\section*{Leakage length of a densely perforated strip: comments in the margin}

A rigid perforated strip of width $W$ and length $L$ moves with speed $v$ toward a parallel substrate. Gas fills the gap of height $h$ between them. The damping coefficient is $c=F/v$, where $F$ is the gas force opposing the motion. The result under comment is
\begin{equation}
c=RLW\left[1-\frac{2l}{W}\tanh\frac{W}{2l}\right],\qquad l^2=\frac{h^3R}{12\mu}.
\label{eq:result}
\end{equation}
Here $\mu$ is the viscosity, $R$ the areal resistance of the holes and $l$ the leakage length. The axis $x$ runs across the strip from $-W/2$ to $W/2$, $y$ along it and $z$ upward from the substrate. The symbol $p$ denotes the pressure in excess of ambient. The premises are these.
\begin{enumerate}
\item The gas has constant density and viscosity, its inertia is neglected, and it does not slip at solid walls.
\item The gap is thin compared with $W$ and $l$, so that lubrication theory applies. The tangential gas velocity is set to zero on the whole upper boundary of the gap, hole mouths included.
\item The holes are round and upright, and they form a square lattice whose pitch is small compared with $W$ and $l$. The pressure $p(x)$ is an average over one cell of the array.
\item The excess pressure vanishes at the edges $x=\pm W/2$ and above the strip.
\item The pressure does not depend on $y$.
\end{enumerate}

\paragraph{1. ``Pressure over mean normal velocity'': which velocity?}
Two choices are hidden in this phrase. The velocity is measured relative to the strip, and it is averaged over the full cell, solid part included. If a hole passes the volume $Q$ per unit time relative to the strip, and the cell has area $A$, then
\begin{equation}
u=\frac{Q}{A},\qquad p=Ru.
\label{eq:R}
\end{equation}
The relative velocity is the right one because friction in a hole depends on the motion of the gas past its walls. Gas carried along with the strip, at rest in the hole, needs no pressure difference under the premise of negligible inertia. The average over the full cell is the right one because the volume balance below counts the loss per unit area of strip. An average over the open area alone would be larger by the factor $A/A_{\rm open}$, and the resistance formed with it would be smaller by the same factor.

\paragraph{2. ``The gap carries a flux proportional to the pressure gradient.''}
In the thin gap the pressure is constant across $z$, and the force balance along $x$ reads
\begin{equation}
\mu\frac{\partial^2u_x}{\partial z^2}=\frac{dp}{dx},\qquad u_x(0)=u_x(h)=0.
\end{equation}
The vertical motion of the strip does not alter these conditions, because they concern the tangential velocity. Two integrations give
\begin{equation}
u_x=-\frac{1}{2\mu}\frac{dp}{dx}\,z(h-z).
\end{equation}
Since $\int_0^h z(h-z)\,dz=h^3/6$, the volume flux per unit length of strip is
\begin{equation}
q=\int_0^h u_x\,dz=-\frac{h^3}{12\mu}\frac{dp}{dx}.
\label{eq:flux}
\end{equation}

\paragraph{3. ``Conservation of volume adds a sink.''}
Take the slice of gap between $x$ and $x+dx$. Its volume is $Lh\,dx$ and shrinks at the rate $Lv\,dx$, because $dh/dt=-v$. At constant density the same volume of gas must leave. The net outflow through the two sides of the slice is $L\,(dq/dx)\,dx$. The outflow through the moving upper boundary is $Lu\,dx$, with $u$ relative to that boundary. Hence
\begin{equation}
\frac{dq}{dx}+u=v.
\label{eq:balance}
\end{equation}
Here the first choice in comment 1 matters. The boundary moves with the strip, so the flux across it is the relative flux. A velocity measured in the frame of the substrate would count the displacement $v$ a second time.

Inserting (\ref{eq:R}) and (\ref{eq:flux}) gives
\begin{equation}
-\frac{h^3}{12\mu}\frac{d^2p}{dx^2}+\frac{p}{R}=v.
\label{eq:ode}
\end{equation}

\paragraph{4. ``A length appears.''}
Multiply (\ref{eq:ode}) by $R$. The coefficient of the second derivative becomes $h^3R/(12\mu)$, which must be the square of a length, since $p$ itself stands beside it. With this length called $l$,
\begin{equation}
p-l^2\frac{d^2p}{dx^2}=Rv.
\label{eq:scaled}
\end{equation}
A large $R$ closes the holes and lengthens $l$. A small $h$ chokes the sideways path and shortens $l$. The length therefore measures how far gas travels along the gap before the holes take it.

\paragraph{5. ``The solution is a hyperbolic cosine.''}
The constant $p=Rv$ solves (\ref{eq:scaled}). The general solution adds the two solutions of the homogeneous equation:
\begin{equation}
p=Rv+A_1\cosh\frac{x}{l}+A_2\sinh\frac{x}{l}.
\end{equation}
Subtracting the condition $p(-W/2)=0$ from $p(W/2)=0$ leaves $2A_2\sinh(W/2l)=0$, hence $A_2=0$. The symmetry of the profile is thus a consequence and needs no separate premise. Either condition then fixes $A_1=-Rv/\cosh(W/2l)$, and
\begin{equation}
p(x)=Rv\left[1-\frac{\cosh(x/l)}{\cosh(W/2l)}\right].
\label{eq:p}
\end{equation}
For $v>0$ this is positive between the edges, so the gas pushes the strip back. For $v<0$ the pressure and the force both change sign, and $c$ stays the same.

\paragraph{6. ``The force is the integral of the pressure'': over the holes too?}
Yes, over the full area, although no solid covers the hole mouths. The missing part of the force acts as friction on the hole walls and as stress near the rims. A balance of forces on the gas proves it.

Consider one square cell of area $A$, centred on a hole, in the frame of the strip, and neglect the slow change of $p$ from cell to cell. For round, upright holes on a square lattice, the vertical side faces of the cell are then mirror planes of the flow. Enclose the cell in a box whose bottom face lies in the gap and whose top face lies above the strip, where the mean excess pressure is zero. The gas in the box feels the following vertical forces.
\begin{itemize}
\item On the side faces the shear stress vanishes by mirror symmetry, so these faces transmit no vertical force.
\item On the bottom face the pressure contributes $pA$ upward.
\item The normal viscous stress on a horizontal face is $2\mu\,\partial u_z/\partial z$. No gas crosses the side faces, so the mean of $u_z$ is the same on neighbouring horizontal planes in the gas. The mean of this stress is therefore zero, at the bottom and at the top.
\item The solid surfaces exert the remaining force.
\end{itemize}
Without inertia the sum is zero. The solid pushes the gas down with $pA$, and the gas pushes the solid up with
\begin{equation}
F_{\rm cell}=pA.
\label{eq:cell}
\end{equation}
Counting pressure on the solid part of the lower face alone would lose the force transmitted by the holes.

\paragraph{7. ``Integration gives the result.''}
Summing (\ref{eq:cell}) over the strip and inserting (\ref{eq:p}),
\begin{equation}
F=L\int_{-W/2}^{W/2}p\,dx
=RvL\left[W-\frac{2l\sinh(W/2l)}{\cosh(W/2l)}\right].
\end{equation}
Division by $v$ gives (\ref{eq:result}). With the abbreviation $s=W/(2l)$ it reads
\begin{equation}
c=RLW\,\phi(s),\qquad \phi(s)=1-\frac{\tanh s}{s}.
\label{eq:phi}
\end{equation}

\paragraph{8. What the bracket means.}
The strip displaces the volume $LWv$ per unit time. The holes carry away $L\int(p/R)\,dx=F/R$. The ratio of the two is
\begin{equation}
\frac{F/R}{LWv}=\frac{c}{RLW}=\phi(s).
\end{equation}
The bracket in (\ref{eq:result}) is thus the fraction of the displaced gas that leaves through the holes. The rest, $\tanh s/s$, leaves at the two edges. The edge flux confirms this: by (\ref{eq:flux}) and (\ref{eq:p}),
\begin{equation}
2q(W/2)=2vl\tanh\frac{W}{2l}.
\end{equation}
For $W\gg l$ each edge releases the volume displaced by a border of width $l$.

\paragraph{9. Where the work goes.}
Multiply (\ref{eq:ode}) by $p$ and integrate over the width. Integration by parts leaves no boundary term, because $p$ vanishes at the edges:
\begin{equation}
Fv=L\int_{-W/2}^{W/2}\left[\frac{p^2}{R}+\frac{h^3}{12\mu}\left(\frac{dp}{dx}\right)^2\right]dx.
\label{eq:power}
\end{equation}
The first term is the power dissipated by the flow through the holes, the second that of the flow along the gap. With (\ref{eq:p}) the two parts, divided by $RLWv^2$, are
\begin{equation}
\phi_{\rm holes}=1-\frac{3\tanh s}{2s}+\frac{1}{2\cosh^2s},\qquad
\phi_{\rm gap}=\frac{\tanh s}{2s}-\frac{1}{2\cosh^2s}.
\label{eq:split}
\end{equation}
Their sum is $\phi(s)$. The fraction of power dissipated in the holes, $\phi_{\rm holes}/\phi$, differs from the fraction of gas that passes them, $\phi$. Power weights the local flow by the local pressure.

\paragraph{10. ``For a wide strip, damping grows only with area.''}
This describes the leading term. The identity $\tanh s=1-2/(e^{2s}+1)$ turns (\ref{eq:result}) into
\begin{equation}
c=RL(W-2l)+\frac{4RLl}{e^{W/l}+1}.
\label{eq:wide}
\end{equation}
For $W\gg l$ the last term decays exponentially, and $c/(LW)$ tends to $R$. The term $-2RLl$ does not decay. It is proportional to the length of the two open edges, and its weight relative to $RLW$ falls as $2l/W$. A wide strip therefore damps like one with full pressure $Rv$ everywhere and a width reduced by $l$ at each edge.

The damping added by a further piece of width follows by differentiation at fixed $l$:
\begin{equation}
\frac{\partial c}{\partial W}=RL\tanh^2\frac{W}{2l}.
\label{eq:slope}
\end{equation}
It rises with $W$ and saturates at $RL$.

\paragraph{11. ``Without holes the cubic law returns.''}
At fixed $W$ closed holes mean $R\to\infty$, hence $l\to\infty$ and $s\to0$. The two terms of $\phi$ cancel at leading order, so the expansion must be carried one order further: $\tanh s=s-s^3/3+\dots$ gives $\phi=s^2/3+\dots$, and
\begin{equation}
c\to RLW\,\frac{W^2}{12l^2}=\frac{\mu LW^3}{h^3}\equiv c_0.
\label{eq:solid}
\end{equation}
The resistance $R$ has dropped out, as it must for a solid strip.

The two limits are also upper bounds. For $s>0$ the inequality $\tanh s>0$ gives $\phi<1$. From $\tanh s<s$ follows
\begin{equation}
\frac{d}{ds}\tanh s=1-\tanh^2s>1-s^2,
\end{equation}
and integration from zero gives $\tanh s>s-s^3/3$, hence $\phi<s^2/3$. Together,
\begin{equation}
c<RLW\qquad\text{and}\qquad c<c_0.
\end{equation}
The two laws cross where $s^2/3=1$, that is at $W=2\sqrt3\,l$.

$W/l$, the strip width in units of the leakage length, is varied in the figure at fixed $R$, $L$ and $l$, and the damping coefficient is drawn as $c/(RLl)$ together with its two bounds. The full result follows the cubic law for narrow strips and approaches the area law for wide ones. Where the bounds cross, it reaches the fraction 0.458 of their common value.

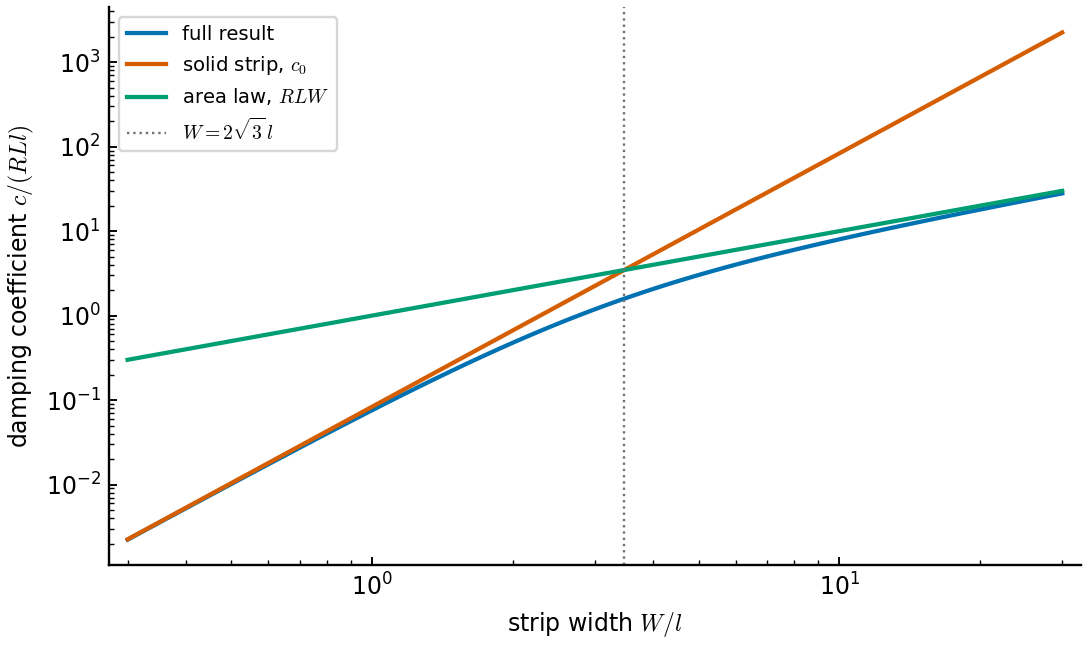

\paragraph{12. ``Ignore the ends.''}
For one kind of end nothing is ignored. Let the pressure depend on $y$ as well. The balance becomes
\begin{equation}
-\frac{h^3}{12\mu}\left(\frac{\partial^2p}{\partial x^2}+\frac{\partial^2p}{\partial y^2}\right)+\frac{p}{R}=v.
\end{equation}
If walls close the gap at $y=0$ and $y=L$, no gas crosses them, and the condition there is $\partial p/\partial y=0$. The profile (\ref{eq:p}) satisfies the equation and all four edge conditions. It is also the sole solution: the difference $d$ of two solutions obeys the equation with $v=0$, and multiplication by $d$ and integration over the strip give
\begin{equation}
\int\!\!\int\left[\frac{h^3}{12\mu}|\nabla d|^2+\frac{d^2}{R}\right]dx\,dy=0,
\end{equation}
which forces $d=0$. For closed ends premise 5 is thus a consequence of the others.

\paragraph{13. ``Densely perforated'': how dense?}
The smooth equation assigns one pressure to each cell. Inside a cell, however, gas must flow along the gap to reach the hole, and this raises the mean pressure above the pressure at the mouth. The excess can be calculated for a gap thin compared with the radius and the spacing of the holes, in a cell far from the edges, where all displaced gas leaves through its own hole.

Replace the cell by a disc of equal area, $\pi r_c^2=A$, with a hole of radius $a$ at its centre. The gas displaced between $r$ and $r_c$ flows inward through the circle of radius $r$, so that
\begin{equation}
2\pi r\,\frac{h^3}{12\mu}\frac{dp}{dr}=\pi(r_c^2-r^2)\,v.
\end{equation}
Integration from the rim of the hole gives
\begin{equation}
p(r)-p(a)=\frac{6\mu v}{h^3}\left[r_c^2\ln\frac ra-\frac{r^2-a^2}{2}\right].
\end{equation}
Over the mouth the pressure is taken as $p(a)$. The average of the excess over the whole disc is then $R_gv$, with the open fraction $\beta=a^2/r_c^2$ and
\begin{equation}
R_g=\frac{12\mu A}{\pi h^3}\,K(\beta),\qquad
K(\beta)=\frac{\beta}{2}-\frac{\beta^2}{8}-\frac{\ln\beta}{4}-\frac38.
\label{eq:Rg}
\end{equation}
Since $12\mu/h^3=R/l^2$, the excess relative to the hole resistance is
\begin{equation}
\frac{R_g}{R}=\frac{A}{\pi l^2}\,K(\beta).
\label{eq:dense}
\end{equation}
At a fixed open fraction, the array is dense when the cell area is small compared with $l^2$.

\paragraph{14. Numbers for a switch bridge.}
Take a model of a perforated gold switch bridge in nitrogen. The bridge moves as a rigid plate, so no elastic constant of gold enters. The viscosity of the gas is assumed to be 0.018 mPa\,s, and the results are those of this model. The bridge has $W=120$ µm, $L=300$ µm and thickness $t=2$ µm, and the gap is $h=3$ µm. Round holes of radius $a=1$ µm sit on a square lattice of pitch $b=5$ µm, so that $A=b^2$.

The resistance needs a law for one hole. Poiseuille's law for developed flow in a round tube gives the pressure drop $8\mu tQ/(\pi a^4)$. Sampson's law for creeping flow through a round orifice in a thin wall between two half-spaces gives $3\mu Q/a^3$. The model assumes that the two drops add, and it neglects the pressure excess due to the flow along the gap inside a cell. With $Q=b^2u$,
\begin{equation}
R=\mu b^2\left(\frac{8t}{\pi a^4}+\frac{3}{a^3}\right).
\label{eq:hole}
\end{equation}
Because $R$ is proportional to $\mu$, the viscosity cancels from $l$, which is set by geometry alone:
\begin{equation}
l^2=\frac{h^3b^2}{12}\left(\frac{8t}{\pi a^4}+\frac{3}{a^3}\right).
\end{equation}
The values follow in order.
\begin{itemize}
\item The areal resistance is $R=$ 3.64 kPa\,s/m.
\item The leakage length is $l=$ 21.3 µm, so that $W/l=$ 5.62, $b/l=$ 0.234 and $h/l=$ 0.141.

\item The fraction of gas leaving through the holes is $\phi=$ 0.647.
\item The damping coefficient is $c=$ 84.8 µN\,s/m.
\end{itemize}
The same strip without holes would have $c_0=$ 346 µN\,s/m by (\ref{eq:solid}), so the holes reduce the damping to the fraction 0.245 of that value. If the width is doubled with the hole pattern kept, (\ref{eq:result}) multiplies $c$ by 2.54, whereas $c_0$ grows by the factor 8. The factor for the perforated strip exceeds 2, the ratio of the areas, because the loss $2l$ at the edges in (\ref{eq:wide}) stays the same while the width grows.